Dear colleague,

Your air-filled convective sensor has to read a tilt near 80°, and the choice between one axis and two fixes how its acceleration noise becomes angular noise. Let θ be the angle of the x axis above the horizontal, from 0 to π/2. The sensor is at rest, gravity lies in the x–z plane, and rotation stays in that plane. I take the calibrated outputs as linear in acceleration:

a_x = g sin θ + n_x,  a_z = g cos θ + n_z.

The noises n_x and n_z are independent, Gaussian and of zero mean, each with standard deviation σ. Angles in formulas are in radians, and Δ is the root-mean-square error about the true θ.

DIMENSIONAL ANALYSIS

The inputs are σ, g and θ. An angle has no dimension, so σ and g can enter only as s = σ/g, and Δ = F(s, θ). The two estimators differ in F:

one axis: θ₁ = arcsin(a_x/g), with the argument clipped to [−1, 1];
two axes: θ₂ = atan2(a_x, a_z), with the error wrapped to [−π, π].

SMALL NOISE, ONE AXIS

Put u = sin θ. The first three derivatives of arcsin u are 1/cos θ, sin θ/cos³θ and (1 + 2 sin²θ)/cos⁵θ. Expand the error in n_x/g and average with the Gaussian moments s² and 3s⁴. For s → 0 at fixed θ < π/2,

Δ₁² = (s²/cos²θ) [1 + s² (1 + (11/4) sin²θ)/cos⁴θ + …].

The leading error is therefore σ/(g cos θ). The mean error is s² sin θ/(2 cos³θ), which pulls the reading towards the vertical. For small θ the leading error is s(1 + θ²/2 + …), so the penalty for using one axis starts at second order in tilt.

SMALL NOISE, TWO AXES

Resolve the noise along gravity's direction in the sensor frame (n_r) and across it (n_t = n_x cos θ − n_z sin θ). Equal independent Gaussians keep their form under this rotation, so θ drops out. The error is atan2(n_t, g + n_r), and its expansion gives

Δ₂² = s² (1 + s² + …).

The leading error is σ/g at every θ.

NEAR THE VERTICAL

The one-axis correction grows as s²/cos⁴θ, so the expansion fails once cos²θ is comparable with s. Write φ = π/2 − θ and let s → 0 with φ/√s fixed. Then 1 − sin θ ≈ φ²/2, and the estimated distance from the vertical is √max(0, φ² − 2n_x/g). At φ = 0 only negative noise contributes, and the average of −2n_x/g over that half is s√(2/π). The cross term in the squared error supplies the first correction in φ:

Δ₁² = s√(2/π) − [2^(3/4) Γ(3/4)/√π] φ√s + ….

Exactly at φ = 0, the next term in s is + s²/6. The one-axis error thus stays finite, at (2/π)^(1/4) √s.

Equating this plateau with s/cos θ places the crossover at

cos θ× = (π/2)^(1/4) √s, or, at fixed tilt, s× = √(2/π) cos²θ.

LARGE NOISE

For s → ∞ the clipped arcsine lands on ±π/2 with equal probability, while the arctangent error becomes uniform over the circle. Expanding the Gaussians in 1/s gives

Δ₁² = π²/4 + θ² − (4 + 2πθ sin θ)/(s√(2π)) + …,
Δ₂² = π²/3 − √(2π)/s + ….

Equating leading forms, the two-axis error saturates around s = π/√3. The one-axis error does so around s = π/2 at θ = 0; at θ = π/2 its √s law meets the ceiling at s = (π²/2)√(π/2).

NUMBERS FOR YOUR SENSOR

I assume σ = 0.01 m/s² per axis and take g = 9.81 m/s², so s = 0.00102. These are results of the model. At 80°:

one axis, leading error: 0.336°
two axes, leading error: 0.0584°
ratio 1/cos θ: 5.76
one-axis mean error: 0.00560°
relative correction to Δ₁²: 0.42 %

The crossover lies at θ× = 88.0°, so your working point is on the linear side. At θ× itself, integrating the clipped arcsine over the Gaussian gives Δ₁ = 1.39°. With the axis vertical, the plateau is 1.63°, against the same 0.0584° for two axes. Held at 80°, the sensor would reach the crossover at σ = 0.236 m/s².

The plot below shows the angular error against the angle φ from the vertical, with σ held at 0.01 m/s² per axis. At your tilt the full one-axis error follows its leading form; near the crossover it departs from it and levels off towards the plateau of 1.63°, while the leading form keeps rising. The leading two-axis error is the same at every tilt.

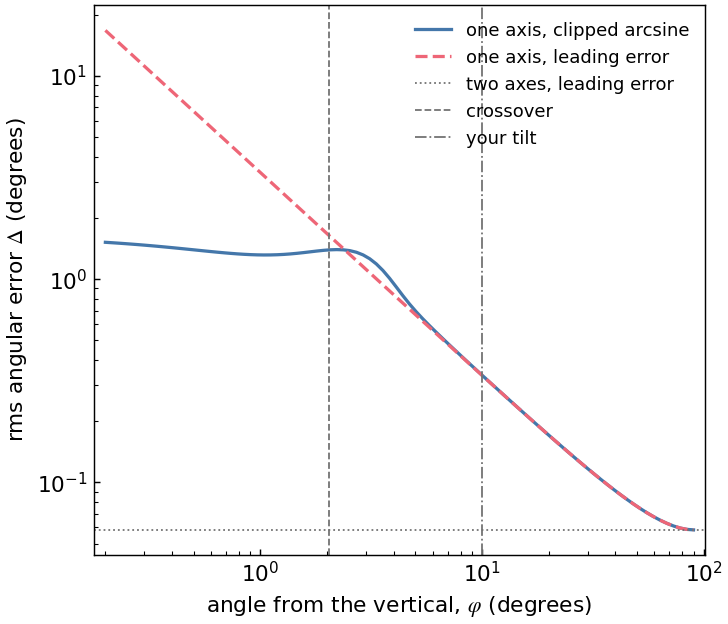

Filtering follows the same map. If the noise is white over a bandwidth B, then σ ∝ √B. Cutting B by a factor of 16 divides the leading two-axis error by 4, and does the same for one axis on the linear side. On the vertical plateau it divides the one-axis error by only 2. For the assumed noise at 80°, adding the second axis lowers the leading error by the factor 5.76; to match that with one axis, you would have to cut B by the factor 33.2.